# Spherical pore lined with a thin water film: equivalent permittivity

## 1. Premises and conventions

- The pore is a sphere of radius $R$, measured from its centre to the solid wall. Water covers the wall as a concentric film of thickness $t$, with $0<t<R$. The empty core has radius $a=R-t$.
- All permittivities are relative to vacuum: 1 in the core, $\varepsilon_w>1$ in the film, $\varepsilon_h>0$ in the surrounding solid (the host).
- Film and host are homogeneous, isotropic, linear continua with real permittivities. The interfaces are sharp and carry no free charge.
- The field is electrostatic: $\mathbf E=-\nabla\phi$ and $\nabla\cdot(\varepsilon\mathbf E)=0$.
- The pore sits alone in an unbounded host. Far from it the field is uniform, of magnitude $E_0>0$ along $z$. The constant in $\phi$ is chosen so that $\phi+E_0z\to0$ at infinity.
- Spherical coordinates $(r,\theta)$ are centred on the pore, with $\theta$ measured from $z$.

**Definition.** The equivalent permittivity $\varepsilon_{eq}$ is that of a homogeneous sphere of radius $R$ which, in the same host and the same applied field, produces the same potential everywhere in $r>R$.

**Shorthand.**

$$x=\frac tR,\qquad f=\left(\frac aR\right)^3=(1-x)^3,\qquad g=1-f .$$

Here $f$ is the core's share of the pore volume and $g$ is the film's share.

**Claim.** As $x\to0$ at fixed $\varepsilon_w$,

$$\boxed{\;\varepsilon_{eq}=1+\frac tR\,\frac{(\varepsilon_w-1)(2\varepsilon_w+1)}{\varepsilon_w}+O\!\left(\frac{t^2}{R^2}\right)\;}$$

## 2. Form of the potential

In each region $\varepsilon$ is constant, so $\nabla^2\phi=0$. The functions $r\cos\theta$ and $r^{-2}\cos\theta$ both satisfy this equation. Try

$$\phi=-\cos\theta\times\begin{cases}A\,r, & r<a\\[2pt] B\,r+c\,a^3/r^2, & a<r<R\\[2pt] E_0\,r+d\,R^3/r^2, & r>R.\end{cases}$$

The core has no $r^{-2}$ term because the potential is finite at the centre. The coefficient of $r$ in the host is fixed by the applied field. Four constants $A,B,c,d$ remain, each with the dimension of a field.

Two conditions hold at each interface:

- $\phi$ is continuous;
- $\varepsilon\,\partial\phi/\partial r$ is continuous, since there is no free surface charge.

That makes four linear equations for four constants. If they can be satisfied, the trial form is the solution, by uniqueness. To see this, let $\psi$ be the difference of two solutions. It vanishes at infinity and is harmonic in the host, so it falls at least as fast as $1/r$ and its gradient at least as fast as $1/r^2$. Multiply $\nabla\cdot(\varepsilon\nabla\psi)=0$ by $\psi$ and integrate over a large ball. The interface terms cancel by the continuity conditions, and the term on the outer surface tends to zero. Hence

$$\int\varepsilon|\nabla\psi|^2\,dV=0 .$$

Since $\varepsilon>0$, $\psi$ is constant, and the constant is zero.

## 3. Inner interface, $r=a$

Continuity of the potential, divided by $a$:

$$A=B+c .$$

Continuity of the normal displacement:

$$A=\varepsilon_w(B-2c).$$

Divide the second equation by $\varepsilon_w$ and subtract it from the first:

$$3c=A\left(1-\frac1{\varepsilon_w}\right)\quad\Rightarrow\quad c=A\,\frac{\varepsilon_w-1}{3\varepsilon_w}.$$

Then $B=A-c$ gives

$$B=A\,\frac{2\varepsilon_w+1}{3\varepsilon_w}.$$

For $\varepsilon_w>1$, both $B/A$ and $c/A$ are positive.

## 4. Outer interface, $r=R$

On the film side, define the amplitudes

$$P=B+fc,\qquad Q=\varepsilon_w(B-2fc).$$

$P$ is the potential amplitude divided by $R$. $Q$ is the amplitude of the radial displacement divided by $\varepsilon_0$. The factor $f$ comes from $a^3/R^3$.

The two conditions at $R$ read

$$P=E_0+d,\qquad Q=\varepsilon_h(E_0-2d).$$

Write $Q=YP$ and eliminate $P$:

$$Y(E_0+d)=\varepsilon_h(E_0-2d)\quad\Rightarrow\quad d=-E_0\,\frac{Y-\varepsilon_h}{Y+2\varepsilon_h}.$$

The host potential depends on the interior through the single ratio $Y=Q/P$.

Now take a homogeneous sphere of permittivity $\varepsilon$. Its inner potential is $-Fr\cos\theta$, so $P=F$, $Q=\varepsilon F$, and $Y=\varepsilon$. A lined pore with ratio $Y$ therefore gives the same host potential as a homogeneous sphere of permittivity $Y$.

This match is unique, because

$$\frac{\partial}{\partial Y}\,\frac{Y-\varepsilon_h}{Y+2\varepsilon_h}=\frac{3\varepsilon_h}{(Y+2\varepsilon_h)^2}>0,$$

so different positive values of $Y$ give different $d$. Hence $\varepsilon_{eq}=Q/P$. Insert $B$ and $c$ from Section 3; the common factor $A/(3\varepsilon_w)$ cancels:

$$\varepsilon_{eq}=\varepsilon_w\,\frac{(2\varepsilon_w+1)-2f(\varepsilon_w-1)}{(2\varepsilon_w+1)+f(\varepsilon_w-1)} .$$

This closed form holds for every $0<t<R$ under the premises. It contains neither $E_0$ nor $\varepsilon_h$.

## 5. Excess over the empty pore

Put $f=1-g$. The numerator bracket becomes

$$(2\varepsilon_w+1)-2(\varepsilon_w-1)+2g(\varepsilon_w-1)=3+2g(\varepsilon_w-1),$$

and the denominator becomes

$$(2\varepsilon_w+1)+(\varepsilon_w-1)-g(\varepsilon_w-1)=3\varepsilon_w-g(\varepsilon_w-1).$$

Subtract 1 from $\varepsilon_{eq}$. Over the common denominator, the new numerator is

$$3\varepsilon_w+2g\varepsilon_w(\varepsilon_w-1)-3\varepsilon_w+g(\varepsilon_w-1)=g(\varepsilon_w-1)(2\varepsilon_w+1).$$

Therefore

$$\varepsilon_{eq}-1=\frac{g(\varepsilon_w-1)(2\varepsilon_w+1)}{3\varepsilon_w-g(\varepsilon_w-1)} .$$

Two limits follow:

- $g=0$ (no film) gives $\varepsilon_{eq}=1$.
- $g=1$ (filled pore) gives denominator $2\varepsilon_w+1$, so $\varepsilon_{eq}=\varepsilon_w$.

## 6. Thin film

The film's volume share is

$$g=1-(1-x)^3=3x-3x^2+x^3 .$$

To first order $g=3x$. The numerator of the excess is already of first order, so its denominator is needed to zeroth order, where it equals $3\varepsilon_w$:

$$\varepsilon_{eq}-1=\frac{3x(\varepsilon_w-1)(2\varepsilon_w+1)}{3\varepsilon_w}+O(x^2)=x\,\frac{(\varepsilon_w-1)(2\varepsilon_w+1)}{\varepsilon_w}+O(x^2).$$

With $x=t/R$ this is the claim.

## 7. Error of the first-order formula

Let

$$K=\frac{(\varepsilon_w-1)(2\varepsilon_w+1)}{\varepsilon_w},\qquad \kappa=\frac{\varepsilon_w-1}{\varepsilon_w},\qquad u=1-x+\frac{x^2}{3}.$$

Then $g=3xu$ and $0<\kappa<1$. Dividing the closed-form excess by the first-order excess $Kx$ gives

$$\rho=\frac{\varepsilon_{eq}-1}{Kx}=\frac{u}{1-\kappa xu}.$$

**Next order.** Expand $\rho$ to first order in $x$:

$$\rho=1-x+\kappa x+O(x^2)=1-\frac{x}{\varepsilon_w}+O(x^2).$$

So the second-order term of $\varepsilon_{eq}$ is $-Kx^2/\varepsilon_w$.

**Upper bound.** The inequality $\rho<1$ is equivalent to $u+\kappa xu<1$. Since $1-u=x(1-x/3)$, this becomes $\kappa u<1-x/3$. It holds because $\kappa<1$, $u>0$ and

$$\left(1-\frac x3\right)-u=\frac{x(2-x)}{3}>0 .$$

**Lower bound.** Since $xu=g/3$ lies between 0 and $1/3$, the denominator of $\rho$ lies between 0 and 1. Hence $\rho>u>1-x$.

Together, for $0<x<1$ and any $\varepsilon_w>1$,

$$(1-x)\,Kx<\varepsilon_{eq}-1<Kx .$$

The first-order formula overestimates the excess, by less than the fraction $x$ of its own value.

## 8. Second route: growth of the film

This route gives the coefficient $K$ without the closed form, and shows which field component produces each part.

Write $\phi=-p(r)\cos\theta$ and $q=\varepsilon\,dp/dr$. The field components are

$$E_r=\frac{dp}{dr}\cos\theta,\qquad E_\theta=-\frac pr\sin\theta .$$

The condition $\nabla\cdot(\varepsilon\mathbf E)=0$ becomes

$$\frac{d}{dr}(r^2q)=2\varepsilon p .$$

Both $p$ and $q$ are continuous across interfaces, and so is the ratio $Y(r)=rq/p$. Inside the film $p$ does not vanish, since $B/A$ and $c/A$ are positive. Differentiate:

$$r\frac{dY}{dr}=Y+\frac{r^2}{p}\frac{dq}{dr}-\frac{r^2q}{p^2}\frac{dp}{dr}.$$

Use $r^2\,dq/dr=2\varepsilon p-2rq$ in the second term and $dp/dr=q/\varepsilon$ in the third:

$$r\frac{dY}{dr}=2\varepsilon-Y-\frac{Y^2}{\varepsilon}=\frac{(\varepsilon-Y)(2\varepsilon+Y)}{\varepsilon}.$$

In the core $p\propto r$ and $\varepsilon=1$, so $Y=1$. The film therefore starts at $r=a$ with $Y=1$ and slope

$$\left.\frac{dY}{dr}\right|_{a}=\frac1a\,\frac{(\varepsilon_w-1)(2\varepsilon_w+1)}{\varepsilon_w}=\frac Ka .$$

Over the thickness $t$ the ratio grows by $Kt/a+O(x^2)$. Since $t/a=x/(1-x)=x+O(x^2)$, this gives $Y(R)=1+Kx+O(x^2)$, in agreement with Section 6.

**Tangential and normal parts.** Split the coefficient as

$$K=2(\varepsilon_w-1)+\left(1-\frac1{\varepsilon_w}\right).$$

In the equation for $Y$, the term $2\varepsilon$ comes from the tangential field and the term $-Y^2/\varepsilon$ from the radial field. Relative to a layer of vacuum, where the right side vanishes at $Y=1$, the first changes by $2(\varepsilon_w-1)$ and the second by $1-1/\varepsilon_w$. The tangential part grows without bound as $\varepsilon_w$ increases, while the normal part stays below 1.

**Comparison with a volume average.** Averaging the permittivity over the pore volume gives, to first order, $1+3x(\varepsilon_w-1)$. It exceeds the derived result by

$$3x(\varepsilon_w-1)-Kx=x\,\frac{(\varepsilon_w-1)^2}{\varepsilon_w}>0 .$$

The difference arises in the normal part: the average assigns it $\varepsilon_w-1$ instead of $1-1/\varepsilon_w$.

## 9. Role of the uniform applied field

Replace the uniform field by an applied potential proportional to $r^lP_l(\cos\theta)$, with integer $l\ge1$ and $P_l$ the Legendre polynomial. The angular part of the Laplacian now gives $l(l+1)$ in place of 2, so

$$r\frac{dY}{dr}=l(l+1)\varepsilon-Y-\frac{Y^2}{\varepsilon}.$$

A homogeneous sphere has $p\propto r^l$ and $Y=l\varepsilon$. The film starts at $Y=l$, and the equivalent permittivity is $Y(R)/l$. To first order,

$$\varepsilon_{eq}^{(l)}=1+x\left[(l+1)\varepsilon_w-1-\frac{l}{\varepsilon_w}\right]=1+x\,\frac{(\varepsilon_w-1)\,[(l+1)\varepsilon_w+l]}{\varepsilon_w}.$$

For $l=1$ this is the claim. The coefficient rises by $(\varepsilon_w-1)(\varepsilon_w+1)/\varepsilon_w$ for each step in $l$. The equivalent sphere of the claim thus belongs to a uniform applied field, and a field with higher multipoles at the pore calls for a different value for each $l$.

## 10. Numerical illustration

Model system: a pore of radius $R=$ 2 nm, lined with a film of assumed permittivity $\varepsilon_w=$ 4. The film thickness is an assumed parameter, $t=$ 0.3 nm.

| Quantity | Value |
|---|---|
| Thickness ratio $x=t/R$ | 0.150 |
| Film share of pore volume $g$ | 0.386 |
| Coefficient $K$ | 6.75 |
| $\varepsilon_{eq}$, first order, $1+Kx$ | 2.0125 |
| $\varepsilon_{eq}$, closed form | 1.9609 |

The first-order value lies 2.63 percent above the closed form. In this model the film raises the equivalent permittivity of the pore from 1 to 1.96.

The first-order line is tangent to the closed-form curve at $x=0$ and rises ever further above it as the film thickens, while the closed form levels off and reaches $\varepsilon_w$ in the filled pore. Both are plotted against $x=t/R$ at fixed $\varepsilon_w=$ 4, and the vertical line marks the thickness ratio of the model pore, $x=$ 0.150.

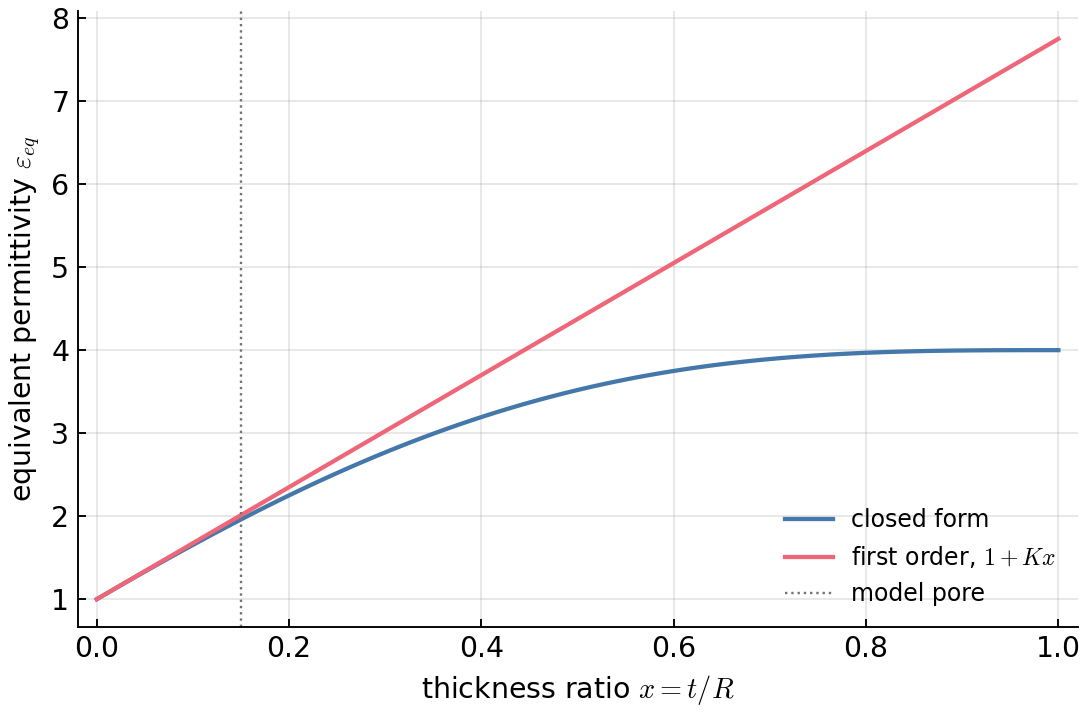

